# Site flatness when the wafer profile is not quite a parabola

## The result and the conventions I use

I take a wafer of radius $R$ whose back surface is held flat on a reference plane. The height of the front surface is then the thickness $t$. For a thickness

$$t(r)=t_0+G\,\frac{r^2}{R^2},\qquad 0\le r\le R,$$

the global thickness range is $|G|$. The sign of $G$ is free: $G<0$ is a wafer that thins towards its edge.

For a site I fit a least-squares plane to the front surface, with every point of the site weighted equally. SFQR is the highest minus the lowest deviation from that plane within the site. A site is full when all of it lies in the disc $r\le R$. For every full rectangular site with sides $L_x$ and $L_y$ the parabola gives

$$\mathrm{SFQR}=\frac{|G|\,(L_x^2+L_y^2)}{4R^2},$$

whatever the position of the site.

The assumption I want to examine is the exponent 2. I keep the circular symmetry and the total centre-to-edge difference $G$, and let a small part of that difference follow $r^4$.

## Where the parabola enters

I put the site centre at the vector $\mathbf X=(X,Y)$ and write a point of the site as $\mathbf X+\mathbf u$, with $\mathbf u=(u,v)$, $|u|\le L_x/2$ and $|v|\le L_y/2$. Then

$$r^2=|\mathbf X|^2+2\,\mathbf X\cdot\mathbf u+|\mathbf u|^2 .$$

The position of the site appears in the constant and in the linear term. Both belong to a plane. The remainder $|\mathbf u|^2$ is even in $u$ and in $v$, so its least-squares plane over the rectangle has no slope. Its mean is $(L_x^2+L_y^2)/12$, and the deviation from the fitted plane is

$$\frac{G}{R^2}\left(u^2+v^2-\frac{L_x^2+L_y^2}{12}\right).$$

One extreme sits at the site centre and the other at the four corners. Their difference is the SFQR above.

So the assumption does its work in one step: moving the origin changes $r^2$ by a plane. For a twice differentiable profile this property forces constant second derivatives. If $t(\mathbf x+\mathbf a)-t(\mathbf x)$ is a plane in $\mathbf x$ for every shift $\mathbf a$, two derivatives with respect to $\mathbf x$ give equal second derivatives at $\mathbf x+\mathbf a$ and at $\mathbf x$. A term in $r^4$ breaks this, and the site position must then enter the residual.

## The profile with a quartic part

I now write

$$t=t_0+G f,\qquad f=(1-\beta)\frac{r^2}{R^2}+\beta\frac{r^4}{R^4}.$$

The number $\beta$ is the share of the centre-to-edge difference carried by the quartic term. With $\beta>0$ the profile is flatter at the centre and steeper at the edge than the parabola.

With $q=r^2/R^2$ the slope is $df/dq=1-\beta+2\beta q$. It is non-negative on $0\le q\le1$ for $|\beta|\le1$. Thus $f$ rises from 0 to 1 and the global range stays $|G|$. A global range therefore carries no information on $\beta$ within these limits, and any change of SFQR below occurs at fixed global range.

I also need to know where the extremes of the site residual lie. With $\rho=r/R$, the second derivatives of $f$, multiplied by $R^2$, are

- radial: $2+\beta(12\rho^2-2)$,
- tangential: $2+\beta(4\rho^2-2)$.

Both are non-negative over the whole disc for $-1/5\le\beta\le1$. In this interval $f$ is convex, and it stays convex when a plane is subtracted. A convex function on a rectangle takes its maximum at a corner. I keep to this interval from here on.

## Fitting the plane again

For square sites I set $L_x=L_y=L$ and $h=L/2$. The quartic part expands to

$$r^4=|\mathbf X|^4+4|\mathbf X|^2\,\mathbf X\cdot\mathbf u+4(\mathbf X\cdot\mathbf u)^2+2|\mathbf X|^2|\mathbf u|^2+4(\mathbf X\cdot\mathbf u)|\mathbf u|^2+|\mathbf u|^4 .$$

The first two terms are a plane. The third, fourth and sixth are even under $\mathbf u\to-\mathbf u$ and give the fit no slope. The fifth is odd, and the fit does respond to it. Using averages over the square,

$$\langle u^2\rangle=\frac{h^2}{3},\qquad \langle u^4\rangle=\frac{h^4}{5},\qquad \langle u^2v^2\rangle=\frac{h^4}{9},$$

I get

$$\frac{\langle u^2(u^2+v^2)\rangle}{\langle u^2\rangle}=\frac{14}{15}h^2 .$$

The same factor applies to $v$. The fitted plane therefore removes $4\cdot\frac{14}{15}h^2\,\mathbf X\cdot\mathbf u$ from the fifth term, and what remains of it is

$$4(\mathbf X\cdot\mathbf u)\left(|\mathbf u|^2-\frac{14}{15}h^2\right).$$

At a corner $|\mathbf u|^2=2h^2$, so the bracket is $\frac{16}{15}h^2$. Let $c=\mathbf X\cdot\mathbf u$ at that corner. The residual of $r^4$ at the corner, minus its residual at the site centre, is

$$4c^2+4h^2|\mathbf X|^2+\frac{64}{15}h^2c+4h^4 .$$

The constant offset of the plane has cancelled in the difference.

## The correction to first order

I number the sites by integers $(m,n)$, with centres at $(mL,nL)$, and define

$$\lambda=\frac LR,\qquad S_0=\frac{|G|L^2}{2R^2}.$$

$S_0$ is the parabolic SFQR of a square site. By symmetry it is enough to treat $m\ge n\ge0$. The four corners have $c=\pm\frac12L^2(m+n)$ and $c=\pm\frac12L^2(m-n)$.

The corner that sets the maximum depends on the sign of $\beta$. For $\beta>0$ it is the corner with the largest quartic residual, which is the outermost one, $c=\frac12L^2(m+n)$. For $\beta<0$ it is the corner with the smallest quartic residual. The part that varies among the corners is proportional to $2s^2+\frac{16}{15}s$, with $s=\pm(m+n)$ or $\pm(m-n)$. The negative sign gives the lower value in each pair. Between the two negative choices,

$$\left[2s^2+\tfrac{16}{15}s\right]_{s=-(m+n)}-\left[2s^2+\tfrac{16}{15}s\right]_{s=-(m-n)}=2n\left(4m-\tfrac{16}{15}\right)\ge0$$

for $m\ge1$, so $s=-(m-n)$ wins. For the central site all four corners agree.

Measured from the site centre, the corner height gives

$$\boxed{\;\mathrm{SFQR}=S_0\,(1+\beta\kappa_\pm)+O(\beta^2)\;}$$

with $\kappa_+$ for $\beta>0$ and $\kappa_-$ for $\beta<0$:

$$\kappa_\pm=\lambda^2\left[2(m\pm n)^2+2(m^2+n^2)\pm\frac{16}{15}(m\pm n)+\frac12\right]-1 .$$

The $-1$ comes from the reduced parabolic part, $1-\beta$. The rest is the quartic part divided by the parabolic corner height $2h^2/R^2$.

Away from the central site, the two signs of $\beta$ have different slopes. The four corners tie at $\beta=0$, and there a small quartic term lifts some corners above the others. SFQR as a function of $\beta$ therefore has a kink at $\beta=0$ wherever $\kappa_+\neq\kappa_-$.

## What the direction of the site does

I let the site shrink at fixed position, with $\rho_c=|\mathbf X|/R$ and $\theta$ the angle between $\mathbf X$ and a site side. Since $(|\cos\theta|\pm|\sin\theta|)^2=1\pm|\sin2\theta|$, the limit is

$$\kappa_\pm\to\rho_c^2\,(4\pm2|\sin2\theta|)-1 .$$

This can be read from the curvatures. The function $\rho^4$ has second derivatives $12\rho^2/R^2$ along the radius and $4\rho^2/R^2$ across it. On a wafer diagonal, one diagonal of the site points along the radius and its corners feel the full radial curvature. This gives the factor 6. The corners on the other site diagonal feel the tangential curvature, which gives the factor 2. On an axis each corner feels the mean of the two curvatures, which gives the factor 4.

Hence the site radius alone does not fix the correction. The orientation of the square site relative to the radius enters at the same order.

## The second-order remainder

The corner height relative to the site centre is linear in $\beta$ without approximation, within the convex interval. The remainder comes from the minimum, which leaves the site centre.

After the fit, the residual depends on $\mathbf u$ through $\mathbf X\cdot\mathbf u$ and $|\mathbf u|^2$. It is therefore mirror symmetric about the line through the site centre along $\mathbf X$, and its gradient on that line has no transverse component. A stationary point found on the line is a stationary point in both directions, and convexity makes it the minimum.

At distance $s$ outwards along this line, the residual relative to the site centre, multiplied by $R^2$, is

$$(1-\beta)s^2+\frac{\beta}{R^2}\left[6|\mathbf X|^2s^2+4|\mathbf X|s^3-\frac{56}{15}h^2|\mathbf X|s+s^4\right].$$

To leading order I keep $s^2$ and the linear term. The minimum lies at $s=\frac{28}{15}\beta h^2|\mathbf X|/R^2$, and its depth below the site centre adds to the range:

$$\frac{\mathrm{SFQR}}{S_0}=1+\beta\kappa_\pm+\frac{98}{225}\,\beta^2\lambda^4(m^2+n^2)+O(\beta^3).$$

Since $\lambda^2(m^2+n^2)=|\mathbf X|^2/R^2$, the second-order term at a fixed site position scales as $\lambda^2$.

## Numbers for the wafer

The wafer has a diameter of 300 mm and square sites of side 25 mm, so $R=6L$. I place the centre of one site on the wafer centre. For the model profile I take an assumed global range $|G|=$ 500 nm and an assumed quartic share of magnitude $|\beta|=$ 0.1. The heights below belong to this model profile.

The parabolic law gives $S_0=$ 6.94 nm at every full site.

A site with $m\ge n\ge0$ is full when

$$\left(m+\tfrac12\right)^2+\left(n+\tfrac12\right)^2\le6^2 .$$

The outermost candidates are $(5,1)$ and $(4,3)$, each with $73/2-4=65/2$ on the left. The sites $(5,2)$, $(4,4)$ and $(6,0)$ exceed the limit. First-order results for five sites are:

| Site $(m,n)$ | $\kappa_+$ | $\kappa_-$ | SFQR, $\beta>0$ (nm) | SFQR, $\beta<0$ (nm) |
|---|---|---|---|---|
| $(0,0)$ | −0.986 | −0.986 | 6.26 | 7.63 |
| $(3,0)$ | 0.103 | −0.0750 | 7.02 | 7.00 |
| $(5,0)$ | 1.94 | 1.64 | 8.29 | 5.80 |
| $(5,1)$ | 2.64 | 1.23 | 8.78 | 6.09 |
| $(4,3)$ | 3.33 | 0.429 | 9.26 | 6.65 |

The sites $(5,0)$ and $(4,3)$ are both at distance $5L$ from the wafer centre. Their different $\kappa_+$ shows the effect of direction at equal radius.

For $\beta>0$ the largest correction is at $(4,3)$ and its mirror images. Apart from $(5,1)$, no full site with $m\ge n\ge0$ exceeds $(4,3)$ in either $m+n$ or $m^2+n^2$, and the table settles $(5,1)$. There SFQR rises by 33.3 % above the parabolic value, while the central site falls by 9.86 %.

For $\beta<0$ the highest SFQR is at the wafer centre, where it rises by 9.86 %. This follows because $2(m-n)^2-\frac{16}{15}(m-n)$ is non-negative for integers, so the bracket in $\kappa_-$ is smallest at $m=n=0$. At $(4,3)$ the value falls by 4.29 %. Reversing the sign of $\beta$ thus moves the worst site from $(4,3)$ to the centre.

I checked the first-order formula at $(4,3)$ by fitting the plane to the complete profile and finding the displaced minimum numerically. For $\beta>0$ the complete range is 9.2591 nm, against 9.2586 nm to first order. The relative difference is 4.8 × 10⁻⁵. For $\beta<0$ it is 1.3 × 10⁻⁴.

## How parabolic is parabolic enough?

I can turn the correction round and ask which $\beta$ keeps every full site within 10 % of $S_0$, to first order.

For $\beta>0$ the site $(4,3)$ sets the limit, $\beta\le$ 0.0300. For $\beta<0$ the largest magnitude of $\kappa_-$ belongs to $(5,0)$. Among the full sites with $m\ge n\ge0$ it has the largest $m-n$, and $(5,1)$ alone has a larger $m^2+n^2$ but a smaller $\kappa_-$. The limit is $|\beta|\le$ 0.0608. The tolerance is narrower for $\beta>0$, where the profile is steeper at the edge than the parabola.

The curve for $(4,3)$ bends sharply at $\beta=0$ and is the first to leave the tolerance band for $\beta>0$, whereas for $\beta<0$ only $(5,0)$ leaves it in the range shown. The curves give the first-order ratio $\mathrm{SFQR}/S_0$ against $\beta$ for three full sites, with the wafer diameter fixed at 300 mm and the site side at 25 mm. The central site has no kink and stays within the band throughout this range.

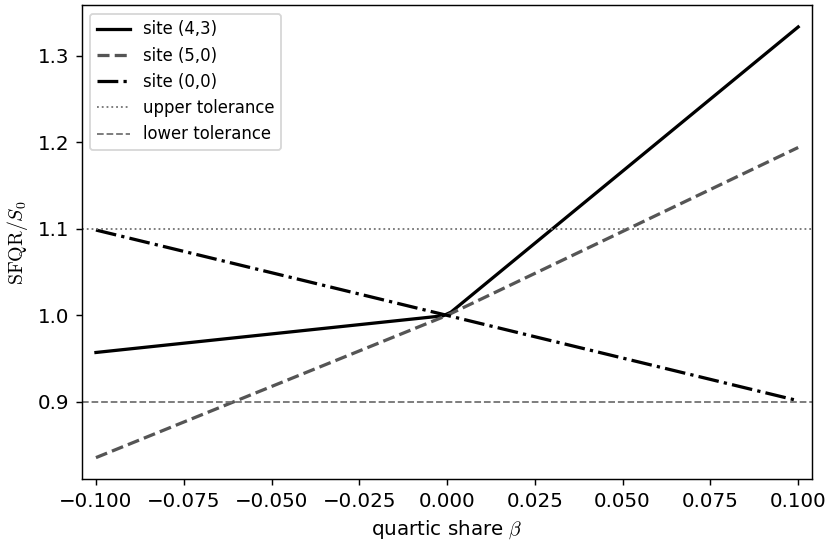

## Reading the quartic share from two sites

Two site values suffice to separate $|G|$ from $\beta$ in this model. Let $Q$ be the SFQR at $(4,3)$ divided by that at $(0,0)$. To first order in each SFQR, and for $\beta>0$,

$$Q=\frac{1+\beta\kappa_+(4,3)}{1+\beta\kappa_+(0,0)}\quad\Rightarrow\quad\beta=\frac{Q-1}{\kappa_+(4,3)-Q\,\kappa_+(0,0)} .$$

The sign is readable beforehand. For small $\beta>0$ the outer site rises and the centre falls, so $Q>1$. For small $\beta<0$ the outer site falls and the centre rises, so $Q<1$.

With made-up readings of 9.3 nm at $(4,3)$ and 6.3 nm at the centre, I obtain $\beta=$ 0.0995. The central reading then gives

$$|G|=\frac{2R^2}{L^2}\,\frac{\mathrm{SFQR}(0,0)}{1+\beta\kappa_+(0,0)},$$

which is 503 nm. The parabolic law applied to the outer reading alone would assign $|G|=$ 670 nm, and applied to the central reading alone 454 nm. The disagreement between these two values is the signature of the dropped quartic term: a pure parabola must return the same $|G|$ from both sites.